Why should F take an axial site in a Hückel model of SiH₄F⁻, and when does the charge rule break down?

Topological charge stabilisation says: put the most electronegative atom on the site with the largest population in the unsubstituted frame. But that is first-order perturbation theory, and I see no reason why turning H into F should be a small change. Small compared with what? Can the preference saturate or reverse? And what does the rule say about SiF₅⁻, where all ligands are alike?

Answer

In the model below the axial preference starts linearly in the electronegativity difference and then saturates. To reverse it, the axial coupling must exceed the equatorial one.

1. The rule

Take orthonormal orbitals with site energies α_r and fixed couplings. Let E be twice the sum of the occupied levels ε_i, with a gap to the empty levels ε_j, and let c_ir be the real orbital coefficients. "More electronegative" means lower α. The Hellmann–Feynman theorem gives ∂E/∂α_r = q_r, the population of site r. Small shifts dα_r therefore change E by

dE = Σ q_r dα_r + ½ Σ π_rs dα_r dα_s + …,  (1)

where π_rs = ∂q_r/∂α_s. Second-order perturbation theory gives π_rr = −4 Σ_ij c_ir² c_jr²/(ε_j − ε_i). By the rearrangement inequality, the linear term is lowest when the most negative shifts sit on the largest populations.

A uniform three-centre chain with negative couplings has the orbitals (1, √2, 1)/2, (1, 0, −1)/√2 and (1, −√2, 1)/2 in ascending order. Two electrons give q = (1/2, 1, 1/2), so an electronegative atom prefers the centre. Four give q = (3/2, 1, 3/2), so it prefers an end.

2. Model and dimensional analysis

Assume a rigid trigonal bipyramid with ten σ electrons and one orbital per ligand, split into four uncoupled blocks. One is the axial chain ligand–Si p_z–ligand, with couplings −a. The other three are equatorial bonds between a ligand and a Si sp² hybrid, with coupling −b. Both a and b are positive and the same for H and F.

All Si orbitals lie at zero, and a ligand of depth D lies at −D. For H, D = Δ ≥ 0; for F, D = Δ + δ with δ > 0.

Each block has one positive level, and these four are the empty ones. For an equatorial bond it is

v(D) = [√(D² + 4b²) − D]/2.

For the chain it is the positive root u(D₁, D₂) of

u = a²/(u + D₁) + a²/(u + D₂).  (2)

E is twice the trace of the Hamiltonian minus twice the sum of the empty levels. Isomers have the same trace, so the axial preference in SiH₄F⁻ is

P = E(F equatorial) − E(F axial) = K − 2[u(Δ, Δ) − u(Δ, Δ + δ)],  (3)

with K = 2[v(Δ) − v(Δ + δ)].

Multiplying all four energies by one positive factor multiplies every level by it. Hence P = b·f(δ/b, Δ/b, a/b), with three dimensionless parameters: substitution strength, frame polarity and coupling ratio.

3. Substitution strength δ

Write S = √(Δ² + 8a²) and R = √(Δ² + 4b²). In the SiH₅⁻ frame the chain has levels (−Δ ± S)/2, with weight (1 ∓ Δ/S)/4 on each ligand, and a nonbonding level at −Δ with weight 1/2. An equatorial bond has levels (−Δ ± R)/2, with ligand weight (1 ∓ Δ/R)/2. The ligand populations and self-polarisabilities π_rr follow:

q_ax = 3/2 + Δ/(2S),  q_eq = 1 + Δ/R,

π_ax = −(S − Δ)/[S(S + Δ)] − 2a²/S³,  π_eq = −4b²/R³.

Small δ. With g = q_ax − q_eq and dα = −δ, equation (1) gives

P = gδ + ½(π_eq − π_ax)δ² + O(δ³).  (4)

Large δ. The F orbital decouples, and v(Δ + δ) ≈ b²/δ. The chain becomes a two-centre bond with upper level w = (T − Δ)/2, where T = √(Δ² + 4a²). Linearising (2) about w gives u ≈ w + Za²/δ, with Z = (1 + Δ/T)/2. Then

P = P∞ − 2(b² − Za²)/δ + O(δ⁻²),  P∞ = R + T − S − Δ.  (5)

P saturates because the F orbital ends up holding two electrons on either site, so lowering it further benefits both isomers equally.

Crossover. When g and P∞ are positive, the initial tangent meets the plateau at

δ_c = P∞/g.

For a ≤ b, P rises monotonically with δ (section 5), so P < P∞ and gδ/P > δ/δ_c. The linear estimate then fails once δ is well above δ_c. For Δ = 0 and a = b, δ_c = (8 − 4√2)b.

4. Frame polarity Δ

For Δ small compared with a and b,

g = 1/2 − [1/(2b) − 1/(4√2 a)]Δ + O(Δ³).

The leading 1/2 contains no coupling strength: it is fixed by connectivity and electron count, which is the sense of "topological".

For Δ large compared with a and b, expanding the square roots gives

g = 2(b² − a²)/Δ² + 6(2a⁴ − b⁴)/Δ⁴ + O(Δ⁻⁶).

Both populations approach 2, and the couplings now decide the sign. For a = b the first term vanishes, leaving 6b⁴/Δ⁴. The crossovers lie where the two terms under each root are equal: Δ = 2b for the equatorial sites and Δ = 2√2 a for the axial ones.

5. Coupling ratio a/b

Small a. For a ≪ Δ, equation (2) gives u ≈ a²(1/D₁ + 1/D₂), so

P = K − 2a²δ/[Δ(Δ + δ)] + O(a⁴).

Large a. For a ≫ Δ + δ, we have q_ax ≈ 3/2 + Δ/(4√2 a) and π_ax ≈ −5/(8√2 a). By dimensional analysis, higher derivatives of the chain energy with respect to δ are of order a⁻² or smaller. Thus

P = K − δ/2 + δ(4Δ + 5δ)/(16√2 a) + O(a⁻²).

Strong axial coupling therefore reverses the preference if K < δ/2.

Crossover. The population order reverses at g = 0, that is, at Δ/S = 2Δ/R − 1. For Δ ≤ 2b/√3 no finite a satisfies this, and g stays positive. For larger Δ, g is negative when a exceeds a*, where

a*² = Δ³(R − Δ)/[2(2Δ − R)²].  (6)

At large Δ this becomes a*² ≈ b²(1 + 3b²/Δ²).

No reversal for a ≤ b. In the empty chain orbital, a ligand of depth D has amplitude −a/(u + D) relative to Si. The second ligand raises u, by (2), and also takes a share of the normalisation. Both effects push the first ligand's weight below the value for a lone bond, [1 − D/√(D² + 4a²)]/2. For a ≤ b that value is at most the equatorial weight at the same D.

A population is 2 minus twice the weight in the empty orbital, so the axial population is the larger at every D ≥ 0. Integrating ∂E/∂D = −q from Δ to Δ + δ proves that P is positive and rises with δ for every δ > 0.

6. Numbers for SiH₄F⁻ and SiF₅⁻

Take the assumed parameters a = 2.5 eV, b = 3 eV, Δ = 1.5 eV and δ = 4.5 eV. All results below belong to this model.

SiF₅⁻ has no site isomers, but it has two kinds of site. Its populations follow from section 3 with Δ replaced by Δ + δ.

Frame | q_ax | q_eq | g
SiH₅⁻ | 1.604 | 1.243 | 0.361
SiF₅⁻ | 1.823 | 1.707 | 0.116

The SiF₅⁻ populations give the first-order term in the site preference of a less electronegative ligand. For SiHF₄⁻, the trace argument gives the unexpanded preference

Q = E(H axial) − E(H equatorial) = K − 2[u(Δ, Δ + δ) − u(Δ + δ, Δ + δ)].

Equation (1) with dα = +δ gives Q ≈ gδ − ½(π_eq − π_ax)δ², with coefficients taken in the SiF₅⁻ frame.

Energy in eV | First order | Through second order | Unexpanded
P, SiH₄F⁻ | 1.63 | 1.34 | 1.20
Q, SiHF₄⁻ | 0.52 | 0.73 | 0.74

So F goes axial in SiH₄F⁻, and H goes equatorial in SiHF₄⁻. The linear rule gets both signs right, overestimating P and underestimating Q. The quadratic term brings both closer.

For P, the plateau is P∞ = 2.68 eV and the crossover is δ_c = 7.41 eV. With δ/δ_c = 0.61, the substitution lies below the crossover, and (4) is closer than the large-δ form (5), which gives 0.46 eV.

How large can δ become before the charge rule fails? The plot follows P for SiH₄F⁻ at fixed a = 2.5 eV, b = 3 eV and Δ = 1.5 eV: the unexpanded result already lies well below the tangent gδ at δ_c = 7.41 eV, and it climbs only slowly towards the plateau. The second-order form (4) stays close at the assumed δ = 4.5 eV, but at large δ it turns over while P keeps rising.

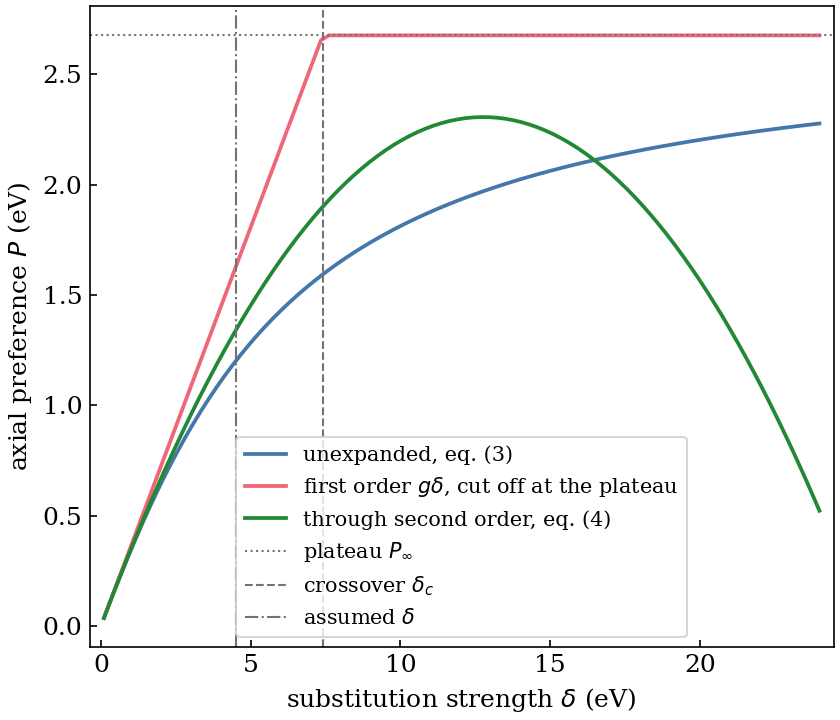

The polarity threshold is 2b/√3 = 3.46 eV. The H depth lies below it, so no axial coupling reverses the population order in SiH₅⁻. The F depth, 6 eV, lies above it, and (6) reverses the order in SiF₅⁻ for a above 4.66 eV, that is, for a/b above 1.55.